Dear colleague, a ferroelectric whose polarisation appears discontinuously can show two hysteresis loops, one at positive and one at negative field, with a loop-free interval around zero field. The seven problems below derive the temperature window in which this happens and the fields at which the loops begin and end. The last one applies the result to a model of a PbTiO3 crystal near its transition.

The premises are these. P is the polarisation along one axis and is uniform in the crystal. E is the field along that axis, and you control it. The free energy per volume is

G = (a/2)P² − (b/4)P⁴ + (c/6)P⁶ − EP, with b > 0 and c > 0.

All quantities are in SI units. The polarisation relaxes downhill, dP/dτ = −L ∂G/∂P with L > 0 and τ the time. The field is swept so slowly that P stays in its local minimum until that minimum ceases to exist. Thermal activation over barriers and nucleation of domains are left out of the model.

PROBLEM 1. One parameter instead of three

Find units of polarisation, field and energy in which G depends on a, b and c through a single number. Write down the equation of state.

Solution. Set

P = √(b/c) p,
E = (b²/c) √(b/c) e,
a = (b²/c) t,
G = (b³/c²) g.

Each term of G then carries the factor b³/c². For example, aP² = (b²/c)(b/c) t p², and cP⁶ = c(b/c)³ p⁶. What remains is

g = (t/2)p² − p⁴/4 + p⁶/6 − ep, with t = ac/b².

A stationary state has ∂g/∂p = 0, which gives the equation of state

e(p) = tp − p³ + p⁵.

It is odd: e(−p) = −e(p). Whatever happens at positive field is therefore mirrored at negative field. The shape of the loops depends on t alone, while b and c set the scales of the axes.

PROBLEM 2. Where a state loses stability

Find the values of p² at which a stationary state stops being a minimum, and say which of them ends the polar branch.

Solution. A stationary state is a local minimum where the second derivative of g is positive. With s = p²,

∂²g/∂p² = de/dp = t − 3s + 5s² = 5(s − 3/10)² + t − 9/20.

For t < 9/20 this has two real zeros:

s₊ = [3 + √(9 − 20t)]/10,
s₋ = [3 − √(9 − 20t)]/10.

Their product is t/5 and their sum is 3/5. For 0 < t < 9/20 both are positive, and the states fall into three groups:

• inner branch, p² < s₋: stable;
• middle branch, s₋ < p² < s₊: unstable;
• outer or polar branch, p² > s₊: stable.

On the positive polar branch e rises with p. Lowering the field therefore lowers p until p² = s₊, and there the minimum disappears. In the original units the polar branch loses stability at

P₊² = [3b + √(9b² − 20ac)]/(10c).

The inner branch, followed with rising field, ends at

P₋² = [3b − √(9b² − 20ac)]/(10c).

For t ≤ 0 the root s₋ is zero or negative, so no inner branch of finite extent exists. The root s₊ is still positive and still ends the polar branch.

PROBLEM 3. The two switching fields

Compute the fields at which the inner and the polar branch end. Determine their signs.

Solution. Write the equation of state as e = √s (t − s + s²) for p > 0. At a stability limit 5s² = 3s − t, so

t − s + s² = t − s + (3s − t)/5 = (4t − 2s)/5.

The limiting fields are therefore

e₊ = (2/5) √s₊ (2t − s₊),
e₋ = (2/5) √s₋ (2t − s₋).

Back in the original units, with P₊ and P₋ taken positive,

E_down = (2/5) P₊ (2a − bP₊²),
E_up = (2/5) P₋ (2a − bP₋²).

E_up is the field at which the inner state gives way on the upward sweep. E_down is the field at which the polar state gives way on the downward sweep.

Take e₋ first, for 0 < t < 9/20. The slope de/dp is positive from p = 0 up to √s₋, and e(0) = 0. Hence e₋ > 0. Between √s₋ and √s₊ the slope is negative, so e₊ < e₋.

The sign of e₊ is that of 2t − s₊. As t grows, 2t rises and s₊ falls, so the difference rises strictly. At t = 1/4 the square root is √(9 − 5) = 2, which gives s₊ = 1/2 = 2t. It follows that

e₊ < 0 for t < 1/4,
e₊ = 0 for t = 1/4,
e₊ > 0 for 1/4 < t < 9/20.

PROBLEM 4. The double-loop window

Follow a full field cycle for each range of t. Call the two loops separated if P is a single-valued function of E on an interval around E = 0, with a loop on either side of it. For which a are they separated?

Solution. Take 1/4 < t < 9/20 first. Here

t − s + s² = (s − 1/2)² + t − 1/4 > 0,

so e has the sign of p, and at positive field every stationary state has p > 0. The curve e(p) rises to e₋, falls to e₊ and rises again. Counting its crossings with a horizontal line gives

• 0 < e < e₊: one state, on the inner branch;
• e₊ < e < e₋: three states, two of them stable;
• e > e₋: one state, on the polar branch.

Start at zero field, where p = 0 is the sole stationary state. On the upward sweep p follows the inner branch to e₋. Just beyond, a single stationary state is left, and the downhill motion ends there: the crystal jumps to the polar branch. On the downward sweep it stays polar until e₊, and then drops to the inner branch. The loop occupies e₊ < e < e₋. Its mirror image occupies −e₋ < e < −e₊. Between them, for |e| < e₊, the polarisation is single-valued. The loops are separated.

Now take t < 1/4. The polar branch ends at a negative field, so a crystal brought back from saturation is still polar at E = 0. Brought back from negative saturation, it has the opposite polarisation there. P is not single-valued at zero field, and the loops are not separated. At t = 1/4 the interval |e| < e₊ has shrunk to nothing.

Last, take t ≥ 9/20. The completed square in Problem 2 shows de/dp ≥ 0, with equality at most at p² = 3/10. Then e(p) rises strictly, each field has one state, and there is no hysteresis.

With t = ac/b² the result reads:

Separated double loops exist for b²/(4c) < a < 9b²/(20c). For a ≥ 9b²/(20c) the hysteresis is gone.

PROBLEM 5. How the loops close

Find the leading behaviour of the loop width W = E_up − E_down as a approaches the upper edge a_high = 9b²/(20c) from below.

Solution. Let δ = 9/20 − t and p₀ = √(3/10). The width in scaled units is the integral of −de/dp from √s₋ to √s₊, with

−de/dp = δ − 5(p² − p₀²)².

Substitute p = p₀ + √δ y. Then p² − p₀² = √δ (2p₀y + √δ y²), and

−de/dp = δ [1 − 5(2p₀y + √δ y²)²].

As δ → 0 the bracket tends to 1 − 20p₀²y² = 1 − 6y², and the limits of integration tend to y = ±1/√6. Since dp = √δ dy,

(e₋ − e₊)/δ^(3/2) → ∫ (1 − 6y²) dy from −1/√6 to 1/√6 = 2√6/9.

In the original units δ = (a_high − a)c/b². The scale factor (b²/c)√(b/c) multiplied by (c/b²)^(3/2) is 1/√b, so to leading order

W ≈ (2√6/9) (a_high − a)^(3/2) / √b.

The coefficient c enters through a_high alone. Both switching fields meet at P² = 3b/(10c), where the field is

E* = (6/25) (b²/c) √(3b/(10c)).

This follows from Problem 3 with t = 9/20 and s = 3/10. The loops thus close at a finite field, not at zero field.

PROBLEM 6. The window on the temperature axis

Let a = α(T − T₀) with α > 0, and let b and c be independent of temperature. Place the window relative to the zero-field transition temperature T_eq, at which the polar and nonpolar minima have equal free energy.

Solution. At E = 0 a polar state satisfies t − s + s² = 0. Equal free energy with p = 0 requires t/2 − s/4 + s²/6 = 0. Twice the second equation is t − s/2 + s²/3 = 0. Subtracting it from the first gives −s/2 + 2s²/3 = 0, so s = 3/4 and t = 3/16.

Along the polar minimum dg/dt = s/2 > 0, because the change of p itself contributes nothing at a stationary point. The polar state is therefore the lower one for t < 3/16 and the higher one above. In temperature:

T_eq = T₀ + 3b²/(16αc),
T_low = T₀ + b²/(4αc),
T_high = T₀ + 9b²/(20αc).

The double-loop window T_low < T < T_high lies entirely above the transition. Its width is b²/(5αc), and it begins b²/(16αc) above T_eq.

Two relations follow in which α, b and c have dropped out:

T₀ = (9T_low − 5T_high)/4,
T_eq = T_low − (5/16)(T_high − T_low).

Within this model, then, you need two readings: the temperature at which E_down passes through zero, and the temperature at which W vanishes. They fix both T₀ and T_eq.

PROBLEM 7. A PbTiO3 crystal near its transition, as a model

Represent the crystal by the free energy above with these assumed parameters:

α = 8 × 10⁵ V m/(C K),
b = 3 × 10⁸ V m⁵/C³,
c = 1.5 × 10⁹ V m⁹/C⁵,
T₀ = 750 K.

Find the window, and describe the field cycle at 767 K, 775 K and 785 K. The numbers are those of the model, not measured properties of PbTiO3.

Solution. Problem 6 gives

T_eq = 764.06 K,
T_low = 768.75 K,
T_high = 783.75 K.

The window is 15 K wide. The three temperatures lie below it, inside it and above it.

At 767 K, t = 0.227. This is above T_eq but below T_low. The switching fields are

E_up = 1.17 × 10⁶ V/m,
E_down = −4.45 × 10⁵ V/m.

E_down is negative, so the crystal remains polar when the field returns to zero from saturation. Solving t − s + s² = 0 for the larger root gives the remanent polarisation

P_r = √{[b + √(b² − 4ac)]/(2c)} = 0.361 C/m².

This state is metastable, since above T_eq the nonpolar state has the lower free energy. The loop from E_down to E_up and its mirror image overlap around zero field.

At 775 K, t = 0.333, inside the window. The stability limits are

P₋ = 0.172 C/m²,
P₊ = 0.301 C/m²,

and the switching fields are

E_up = 2.14 × 10⁶ V/m,
E_down = 1.54 × 10⁶ V/m.

Both are positive. Raise the field from zero, and the crystal jumps to the polar branch at E_up. Lower it, and the crystal drops back at E_down, before the field reaches zero. The mirrored loop follows at negative field. The loop-free interval between the two has the width 2E_down = 3.09 × 10⁶ V/m.

The loop width is W = 5.94 × 10⁵ V/m. The leading form of Problem 5 gives 5.82 × 10⁵ V/m, which agrees with it to within 5 percent.

At 785 K, t = 0.467, above 9/20. The smallest slope of the equation of state is

a − 9b²/(20c) = 1.00 × 10⁶ V m/C,

reached at P² = 3b/(10c). It is positive, so P follows E reversibly. The loops have closed at T_high, at the field E* = 3.53 × 10⁶ V/m.

On heating through this sequence you would therefore see, in the model, a remanent polarisation first, then two separated loops, and finally a single reversible curve. The change from the first to the second is the sign change of E_down at a = b²/(4c). The change from the second to the third is the merging of E_up and E_down at a = 9b²/(20c).

E_down climbs through zero at T_low = 768.75 K, while E_up stays positive. The two switching fields are plotted against temperature up to the closing of the loops, with α, b, c and T₀ held at the model values of Problem 7. To the right of T_low both fields are positive, and the gap between them, the loop width W, shrinks to nothing as T approaches T_high = 783.75 K.

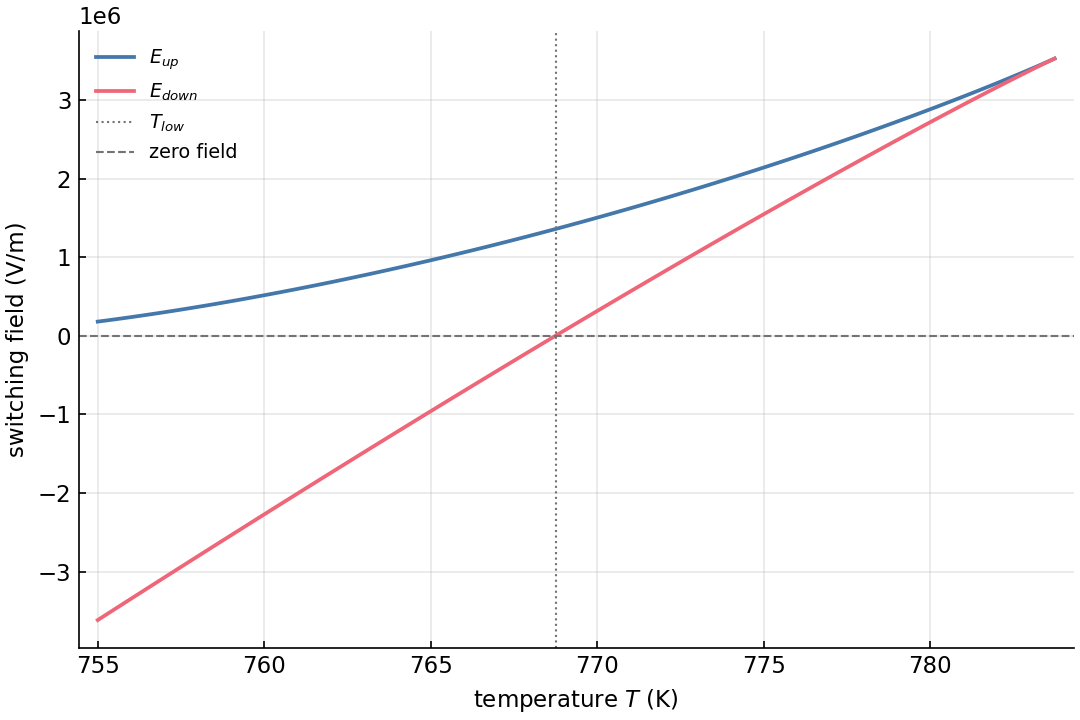

